A one-loop calculation of the hydrogen 2S self-energy uses massless photons below a cutoff $K$ and electron form factors above it. The form factors carry a fictitious photon mass $\lambda$ to keep them finite. Setting $\lambda=2K$ to join the parts assumes that massive photons of every $k$ shift the level as much as massless ones with $k>\lambda/2$. The figure tests that assumption, and its areas give the error in MHz.

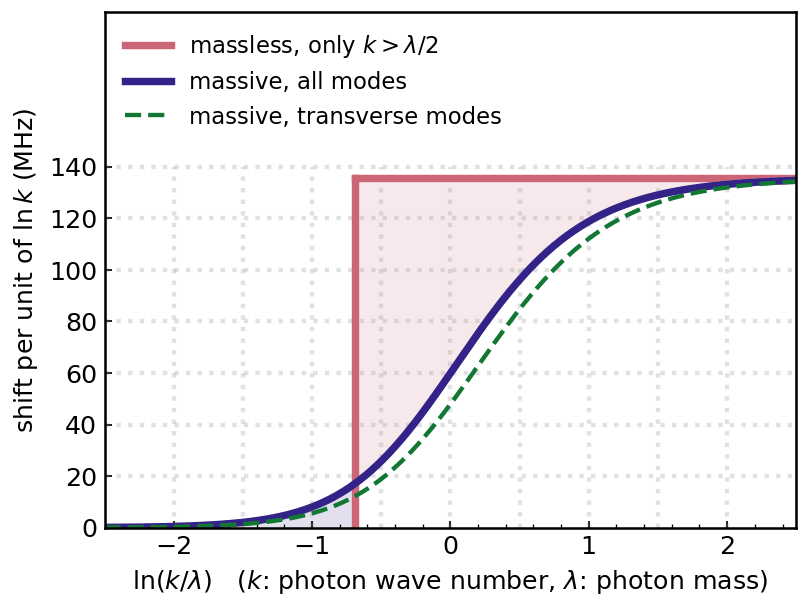

1. **Start at the right edge.** The curves close up on a common plateau, because a mass hardly changes a photon with $k\gg\lambda$. The total difference is therefore finite, and nearly all of it lies inside the frame.

2. **Go to the vertical edge.** The solid blue curve is still far below the plateau there. For $k\ll\lambda$ the photon energy stays near $\lambda$ while the phase space shrinks, so the contribution per unit of $\ln k$ falls as $k^3$.

3. **Count the shaded areas.** The horizontal axis is logarithmic in $k$, so area is shift. One grid cell is $0.5\times20=10$ MHz. Count the pink cells and subtract the small blue wedge left of the edge. The result is how much too low $\lambda=2K$ puts the 2S self-energy.

4. **Divide by the plateau height.** This gives the distance the edge must move right to balance the areas. The exact distance is $5/6$, which checks your count. The edge then stands at $-0.69+0.83=0.14$, so the matching cutoff is $K=e^{0.14}\lambda\approx1.15\lambda$, above the photon mass.

5. **Count the strip between the solid and dashed curves.** It belongs to the longitudinal mode, which only a massive photon has. The strip is widest near $k\sim\lambda$, and changing $\lambda$ slides it along $\ln k$ without changing its area. Matching with transverse modes alone would make the self-energy too high by that area.

The curves neglect atomic excitation energies beside $\lambda$ and treat the electron as nonrelativistic, so these areas are errors at leading order in $Z\alpha$.